## Thermal runaway of a greased InGaAs/InP wafer in a heated etch

### Problem

A model InGaAs/InP laser wafer is glued with thermal grease to a carrier held at $T_s$ = 470 K. A plasma etches an InP layer over the whole wafer face. The wafer has a single temperature $T$ and a heat capacity $C$ per unit area. It loses heat through the grease alone, at the flux $h(T-T_s)$. Ions deposit a heat flux $q$, and each InP formula unit removed leaves a reaction heat $H>0$ in the wafer. The reactants are not depleted, and the etch flux is

$$R(T)=n v_0\exp\left[-\frac{E}{k}\left(\frac1T-\frac1{T_0}\right)\right],$$

where $k$ is Boltzmann's constant. The etch speed is $v=R/n$. The quantities $C$, $h$, $q$, $H$, $E$ and $n$ do not depend on $T$. All values in the table are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Activation energy $E$ | 0.6 eV |
| Reaction heat $H$ | 5 eV |
| Density of formula units $n$ | 2 × 10²² cm⁻³ |
| Reference temperature $T_0$ | 470 K |
| Etch speed $v_0$ at $T_0$ | 50 nm/s |
| Ion heat flux $q$ | 0.5 W/cm² |
| $h$ of a sound grease joint | 1000 W/(m² K) |
| $h$ of a degraded joint | 160 W/(m² K) |

(a) Derive the conditions at which the cool steady state vanishes. (b) Find the critical cooling coefficient $h_c$. (c) Find the wafer temperature and etch speed for both joints.

### Solution

#### (a) The limit

**Ion heat shifts the baseline.** The energy balance per unit area is

$$C\frac{dT}{dt}=q+HR(T)-h(T-T_s)=HR(T)-h(T-T_b),\qquad T_b=T_s+\frac qh. \tag{1}$$

Thus $T_b$ is the steady wafer temperature with ion heating but no reaction heat.

**Stability is a matter of slopes.** With primes for temperature derivatives,

$$R'=\frac{E}{kT^2}R,\qquad R''=\frac{E}{kT^3}\left(\frac{E}{kT}-2\right)R.$$

We work in the range $T_s<T<E/2k$, where $R''>0$. To first order, a small departure $\delta$ from a steady state obeys

$$C\frac{d\delta}{dt}=-h(1-g)\,\delta,\qquad g=\frac{HER(T)}{hkT^2}. \tag{2}$$

The cool state is the steady state in this range with $g<1$, and by (2) it is stable.

**Read the balance backwards.** The coefficient that holds the wafer steady at $T$ is

$$h_s(T)=\frac{q+HR(T)}{T-T_s}.$$

Differentiating $(T-T_s)h_s=q+HR$ once and twice gives

$$(T-T_s)h_s'=HR'-h_s,\qquad (T-T_s)h_s''+2h_s'=HR''.$$

Since $R''>0$, any stationary point of $h_s$ in the range is a strict minimum, so there is at most one. Suppose that it exists, as part (b) confirms for these data, and call it $T_c$, with $h_c=h_s(T_c)$.

**Why the state disappears.** The function $h_s$ falls from infinity at $T_s$ to $h_c$ and then rises. By the first derivative relation, $g<1$ on the falling branch and $g>1$ on the rising branch. Each $h>h_c$ therefore has one cool state, which merges with the unstable state at $h=h_c$. For $h<h_c$ the net heating in (1), equal to $(h_s-h)(T-T_s)$, is positive throughout the range. The wafer then heats through the whole range: this is the runaway.

**Two conditions hold at the merger.** Both the heat fluxes and their slopes match:

$$HR(T_c)=h_c(T_c-T_b),\qquad HR'(T_c)=h_c.$$

Dividing the first by the second, and writing out the second, gives

$$\boxed{T_c-T_b=\frac{kT_c^2}{E},\qquad h_c=\frac{HE\,R(T_c)}{kT_c^2}} \tag{3}$$

**Which root to take.** The first relation is a quadratic in $T_c$, with two distinct real roots if $E>4kT_b$. The root below $E/2k$ is

$$T_c=\frac{E}{2k}\left(1-\sqrt{1-\frac{4kT_b}{E}}\right). \tag{4}$$

#### (b) The critical joint

**$T_b$ moves with $h$.** At fixed carrier temperature, (3) and (4) require $T_b=T_s+q/h_c$, which contains the unknown. Eliminating $T_b$ and $h_c$ with (3) leaves one equation:

$$T_c-T_s=\frac{kT_c^2}{E}\left[1+\frac{q}{HR(T_c)}\right]. \tag{5}$$

**The numbers.** The data give $E/k$ = 6963 K and $nv_0$ = 1.00 × 10¹⁷ cm⁻² s⁻¹. Hence $Hnv_0$ = 801 W/m², beside $q$ = 5000 W/m². Solving (5) numerically gives $T_c$ = 546.5 K, which lies below $E/2k$ = 3481 K. At this temperature $kT_c^2/E$ = 42.9 K and $HR(T_c)$ = 6377 W/m², so

$h_c$ = (6377 W/m²)/(42.9 K) = **149 W/(m² K)**.

The baseline is then $T_b=T_s+q/h_c$ = 503.6 K, and inserting it in (4) returns $T_c$.

**Leaving out the ion heat understates the cooling needed.** Setting $T_b=T_s$ in (4) and (3) gives 506.9 K and 63.8 W/(m² K). The ion heat, although independent of $T$, raises the required coefficient by a factor of 2.33.

**The etch flux at the limit is finite.** From (3),

$$\frac{R(T_c)}{R(T_b)}=\exp\left[\frac{E(T_c-T_b)}{kT_bT_c}\right]=\exp\frac{T_c}{T_b}.$$

Reaction heat has thus multiplied the flux by 2.96 when the cool state vanishes, and the etch speed there is 398 nm/s.

#### (c) The two joints

**Solve on the falling branch.** Both coefficients exceed $h_c$, so each has a cool state, the root of $h_s(T)=h$ between $T_s$ and $T_c$. Differentiating the steady form of (1) at fixed $h$ and $q$ gives the response to the carrier temperature, $dT/dT_s=1/(1-g)$.

| Joint | $T_b$ (K) | $T$ (K) | $v$ (nm/s) | $g$ | $dT/dT_s$ |
|---|---|---|---|---|---|
| Sound | 475.0 | 476.0 | 60.2 | 0.0296 | 1.03 |
| Degraded | 501.2 | 524.7 | 234 | 0.593 | 2.46 |

The sound joint exceeds $h_c$ by a factor of 6.73. The degraded joint is still stable, but it etches 3.89 times as fast as the sound one, and a further loss of 7.1 % of its cooling coefficient brings it to the runaway limit.

Reading the balance backwards makes this margin visible: the figure shows $h_s(T)$ for $T_s$ = 470 K, with the ion heat $q$ = 0.5 W/cm² and without it. The cool state of each joint lies where its horizontal line meets the falling branch of the upper curve, and the degraded joint's line passes just above the minimum $h_c$ = 149 W/(m² K) at $T_c$ = 546.5 K before meeting the rising branch at the unstable state. Without ion heat the minimum drops to 63.8 W/(m² K), and the same joint would seem to be far from runaway.

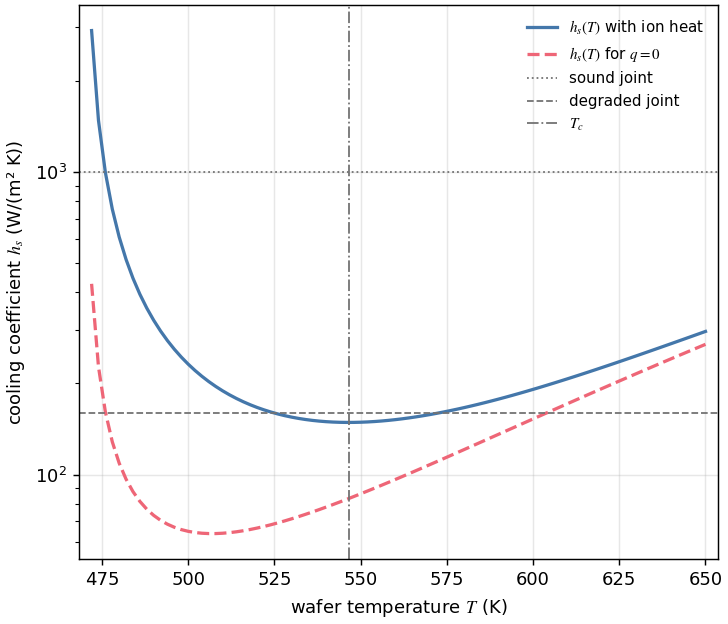

